Relativistic shift of valence ionisation energies: limits and scaling

A valence electron that penetrates the core of a heavy ion moves slowly over most of its orbit and fast during a brief passage by the nucleus. The passage produces the relativistic gain in binding energy, and the outer orbit sets how often the passage occurs. Matching the two regions gives a scaling law, and expanding around that law gives its corrections and crossovers.

1. Model and conventions

We use atomic units, in which ħ, the electron mass and e²/(4πε₀) equal 1. Lengths are in bohr (0.0529 nm), energies are in hartree (27.21 eV), and the speed of light is 1/α = 137.04.

One electron moves around a fixed point nucleus of charge Z. The other electrons form a static spherical core, which leaves a net charge z at large distance. A singly charged ion has z = 2, the charge that remains when the valence electron is removed. The model potential energy is

V(r) = −[z + (Z − z) exp(−r/b)]/r,   (1)

where b is the screening length. V is held fixed when relativity is switched on. The resulting change of energy is called the direct shift.

The energy E excludes the rest energy and is zero at the ionisation threshold. A nonrelativistic level with principal quantum number n and orbital quantum number l defines an effective quantum number ν and a quantum defect μ:

E = −I₀ = −z²/(2ν²),   ν = n − μ.

Relativity changes the ionisation energy from I₀ to I = I₀ + ΔI, so ΔI/I₀ equals ΔE/E. With j the total angular momentum, we abbreviate

x = Zα,   k = j + 1/2,

and require x < k. The s and p₁/₂ levels have k = 1, and p₃/₂ has k = 2.

2. Dimensional analysis

Near the nucleus, balancing a kinetic energy of order 1/r² against Z/r gives a length 1/Z, a speed Z and a passage time 1/Z². The speed as a fraction of the speed of light is therefore x. The lowest relativistic term in the kinetic energy is −α²p⁴/8 for momentum p, and it is of order α²Z⁴ in this region.

The outer orbit has a size of order ν²/z and the Kepler period 2πν³/z². The fraction of time spent near the nucleus is then of order z²/(Z²ν³). Multiplying the energy by this fraction gives

ΔI ~ α²Z²z²/ν³,   ΔI/I₀ ~ x²/ν.

Measuring r in units of 1/Z and E in units of Z² leaves three parameters in the problem: the coupling x, the charge ratio z/Z and the scaled screening length Zb. The choice of level adds ν and k. The prefactor and the dependence on k require the wave function.

3. Matching the inner and outer regions

Let P be r times the large radial component of the Dirac wave function, and Q be 2r/α times the small one. With a prime for d/dr, the radial Dirac equations are

P′ + κP/r = [1 + α²(E − V)/2] Q,
Q′ − κQ/r = −2(E − V)P,   (2)

where κ = −k for j = l + 1/2 and κ = +k for j = l − 1/2.

At α = 0 we have Q = P′ + κP/r, and the pair reduces to the radial Schrödinger equation. To first order in α², Q is this expression times 1 − α²(E − V)/2. Inserting it in the second equation, first-order perturbation theory and one integration by parts give

ΔI = (α²/4) ∫ (E − V)(P′ + κP/r)² dr.   (3)

Here P and E are nonrelativistic, and ∫P² dr = 1.

Inner region. For r ≪ b and r ≪ Z/|E| we put E − V = Z/r. The regular solution is a Bessel function with an amplitude C still to be found:

P = C √r J₂ₗ₊₁(y),   y = √(8Zr).

The Bessel recurrence relations give P′ + κP/r = ±C √(2Z) J₂ₖ(y). We insert this in (3), use dr/r = 2 dy/y and extend the integral to infinity. Since ∫J₂ₖ²(y) dy/y = 1/(4k),

ΔI = α²Z²C²/(4k).   (4)

Outer region. Here we use the semiclassical (WKB) wave function. The local momentum is p = √[2(E − V)]; the centrifugal term, which vanishes for s levels, is left out of it. Then

P = A p^(−1/2) cos(∫₀ʳ p dr − πl − 3π/4).

We assume an overlap range k²/Z ≪ r ≪ b, which requires Zb ≫ k². In that range ∫₀ʳ p dr = y, and the large-y form of the Bessel function matches the cosine if C² = πA². The WKB connection rule at the outer turning point rₜ, where p = 0, gives

∫ p dr = nπ,   integrated from 0 to rₜ.   (5)

Let T = ∫dr/p be the transit time over the same range. Averaging cos² to 1/2 turns the normalisation into A²T/2 = 1. Differentiating (5) with respect to E gives T = π dn/dE = π(ν³/z² + dμ/dE). Hence

C² = 2fz²/ν³,   f = πν³/(z²T) = 1/[1 + (z²/ν³) dμ/dE].   (6)

For an s level this is the Fermi–Segrè normalisation: the probability density at the nucleus is fZz²/(πν³).

If μ is independent of energy, f = 1. Combining (4) and (6) then gives the leading law, whose relative shift we call η:

ΔI = α²Z²z²/(2kν³),   η = ΔI/I₀ = (Zα)²/[ν(j + 1/2)].   (7)

The shift raises the ionisation energy. At fixed ν it grows as Z², and it is largest for s and p₁/₂ levels. At fixed Z and j it is larger for smaller ν. The net charge z cancels from η.

4. Weak and strong coupling

To go beyond first order in x², keep the outer motion nonrelativistic and μ independent of energy, and solve (2) in the inner region with E − V = Z/r. The second equation gives P = −(rQ′ − κQ)/(2Z). The first then becomes

r²Q″ + rQ′ + (2Zr − γ²)Q = 0,   γ = √(k² − x²).

The regular solution is the Bessel function of order 2γ in y, which oscillates at large y as cos(y − πγ − π/4). Relativity therefore advances the phase by πδ, with δ = k − γ. This replaces n by n − δ in (5), and so ν by ν − δ:

I/I₀ = ν²/(ν − δ)².   (8)

For small x, δ = x²/(2k) + x⁴/(8k³) + …, while (8) gives ΔI/I₀ = 2δ/ν + 3δ²/ν² + …. Together these yield

ΔI/I₀ = η(1 + βx² + …),   β = 1/(4k²) + 3/(4kν).   (9)

The first term reproduces (7) by an independent route. The correction is positive and reaches one tenth of the leading term at x = 1/√(10β).

The strong-coupling limit x → k is a formal one, reached by raising α at fixed Z. There γ ≈ √[2k(k − x)] and δ → k. For ν > k, expanding (8) in γ gives

I/I₀ ≈ [ν/(ν − k)]² [1 − 2γ/(ν − k)].

The ratio approaches a finite value with a square-root singularity, which replaces the quadratic growth of weak coupling.

5. Screening length and charge ratio

Equation (4) used the bare nuclear field out to infinity. To correct this, note that in the semiclassical region E − V = p²/2 and (P′ + κP/r)² averages to A²p/2. Each interval dr thus contributes α²A²p³ dr/16 to (3). We subtract the bare-field contribution already counted and divide by (4), with C² = πA². To first order in x² the result is

ΔI/I₀ = η f (1 + S),
S = [k/(4πZ²)] ∫₀^∞ [p³ − (2Z/r)^(3/2)] dr,   (10)

where p is set to zero beyond rₜ. Since p² < 2Z/r for a bound level, S is negative.

No screening, z = Z. Now ν = n and f = 1. Substituting r = 2n²u/Z turns the integral in (10) into 2Z²/n times

∫₀¹ [(1 − u)^(3/2) − 1] u^(−3/2) du − 2 = −3π/2.

Therefore S = −3k/(4n), and

ΔI = [α²Z⁴/(2n³)] [1/k − 3/(4n)].   (11)

This is the fine-structure formula of a one-electron ion. Law (7) is its first term with Z⁴/n³ replaced by Z²z²/ν³.

Strong screening, z ≪ Z. Assume |E| ≪ Z/b and set E = 0 in p. With u = r/b, to first order in z/Z,

p³ = (2Z/r)^(3/2) {exp(−3u/2) + (3z/(2Z)) [exp(−u/2) − exp(−3u/2)]}.

Each term is integrated with ∫₀^∞ [exp(−qu) − 1] u^(−3/2) du = −2√(πq), which gives

S ≈ −k √[3/(πZb)] [1 − (3 − √3)z/(2Z)].   (12)

For large Zb the correction falls as (Zb)^(−1/2). It reaches order one at Zb ≈ k², where the overlap range of section 3 closes. In the opposite limit b → 0, the potential becomes −z/r, and (11) applies with z in place of Z.

The corrections in (9) and (12) have opposite signs. At fixed b and ν, the first grows as Z² and the second falls as Z^(−1/2). Dropping the z/Z term and equating their sizes gives the crossover

Z* = {k √[3/(πb)]/(βα²)}^(2/5).   (13)

6. Large and small ν

For large ν, equation (8) gives

ΔI/I₀ = (2δ/ν)[1 + 3δ/(2ν) + …].

The relative shift falls as 1/ν and the absolute shift as 1/ν³. The spacing of adjacent levels, z²/ν³, falls in the same way, so the shift tends to a fixed fraction of that spacing, equal to δ when screening is neglected (S = 0). An energy-dependent quantum defect adds the factor f ≈ 1 − (z²/ν³) dμ/dE. Its departure from 1 becomes of order one when ν³ falls to z²|dμ/dE|.

As ν decreases, the orbit shrinks into the core. For Z > 2z, the two terms of (1) are equal at the core radius r₀ = b ln[(Z − z)/z]. The Kepler turning point 2ν²/z reaches this radius at

ν₀ = √(zr₀/2).

The 1/ν³ scaling thus belongs to ν above ν₀. Deep inside the core, where rₜ ≪ b, the potential is V ≈ −Z/r + (Z − z)/b. The constant moves E and V equally and drops out of (3), so the shift becomes (11) with the full nuclear charge.

7. Small and large angular momentum

Take an orbit that penetrates the core, with k² ≪ Zb and l(l + 1) ≲ 2zr₀, and leave the centrifugal term out of p as in section 3. At fixed ν the leading shift is then proportional to 1/k. The two levels j = l ± 1/2 with l ≥ 1 share the same ν and f, and they have k = l and k = l + 1. Because S is proportional to k, the product ηS is the same for both and cancels from their difference. To first order in x², the fine-structure splitting is

I(j = l − 1/2) − I(j = l + 1/2) = fα²Z²z²/[2ν³ l(l + 1)].   (14)

For large l, the inner turning point of an outer orbit is at least l(l + 1)/(2z). Once this lies well outside r₀, the electron moves in the field −z/r, and (11) applies with z in place of Z. The leading term is then smaller than (7) by the factor (z/Z)².

8. Numbers for Zn⁺, Cd⁺ and Hg⁺

We take three model ions with the nuclear charges of zinc, cadmium and mercury, z = 2, and one valence s electron (k = 1). All three receive the same assumed value ν = 1.8, which gives I₀ = 16.8 eV. Equation (5) then fixes b for each ion. The factor f follows from the transit time in (6), and S from the integral in (10). All results rest on the assumed ν and belong to the model.

Quantity | Zn⁺ | Cd⁺ | Hg⁺
Z | 30 | 48 | 80
n | 4 | 5 | 6
x | 0.219 | 0.350 | 0.584
b (bohr) | 0.311 | 0.341 | 0.303
Zb | 9.33 | 16.3 | 24.3
ν₀ | 0.906 | 1.03 | 1.05
η from (7) (%) | 2.66 | 6.82 | 18.9
ΔI from (7) (eV) | 0.447 | 1.14 | 3.18
f | 1.06 | 1.10 | 1.10
S | −0.308 | −0.236 | −0.196
ΔI from (10) (eV) | 0.329 | 0.965 | 2.82
δ | 0.0243 | 0.0634 | 0.188
ΔI from (8) (eV) | 0.462 | 1.25 | 4.15
Ratio of (8) to (7), for ΔI | 1.03 | 1.09 | 1.30

The three rows for ΔI rest on different premises. Equation (7) is the leading law. Equation (10) adds screening and the transit time at first order in x². Equation (8) keeps all orders in x with f = 1 and S = 0.

In each ion ν lies above ν₀, and the expansion (12) reproduces the integral for S to within 2 percent. The factor f exceeds 1, so the transit is faster than on the Kepler orbit of the same energy.

From Zn⁺ to Hg⁺ the leading shift grows by the ratio of the Z² values, 7.11. Both refinements steepen this trend: the factor is 8.59 with (10) and 8.98 with (8).

With β = 0.667, the x⁴ term in (9) reaches one tenth of the leading term at Z ≈ 53. Using the b of the Hg⁺ model, the crossover (13) lies at Z* ≈ 76. Both values fall between cadmium and mercury. Of the three corrections in the table, screening is the largest for Zn⁺ and Cd⁺, and the higher orders in x are the largest for Hg⁺.

The plot below shows the sizes of the coupling and screening corrections, relative to the leading law, against Z for k = 1, ν = 1.8 and b = 0.303 bohr; the points are |S| from (10) for the three ions, each with its own b. The screening term, which reduces the shift, falls as Z^(−1/2) and meets the rising term βx² at Z* ≈ 76. The correction to all orders from (8) rises faster than βx² and overtakes screening at a somewhat smaller Z.

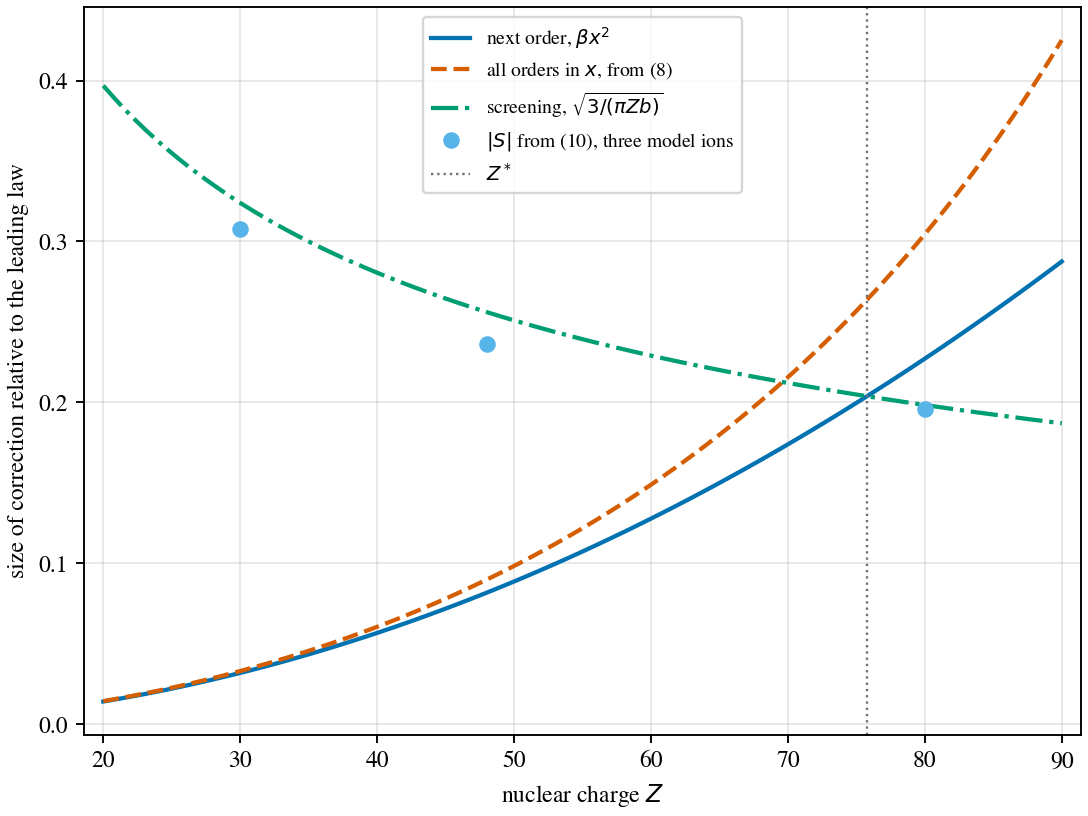

For a p level, take an assumed ν = 2.2 and f = 1. Equation (14) then binds p₁/₂ more strongly than p₃/₂ by 0.122 eV in the Zn⁺ model, 0.314 eV in the Cd⁺ model and 0.871 eV in the Hg⁺ model.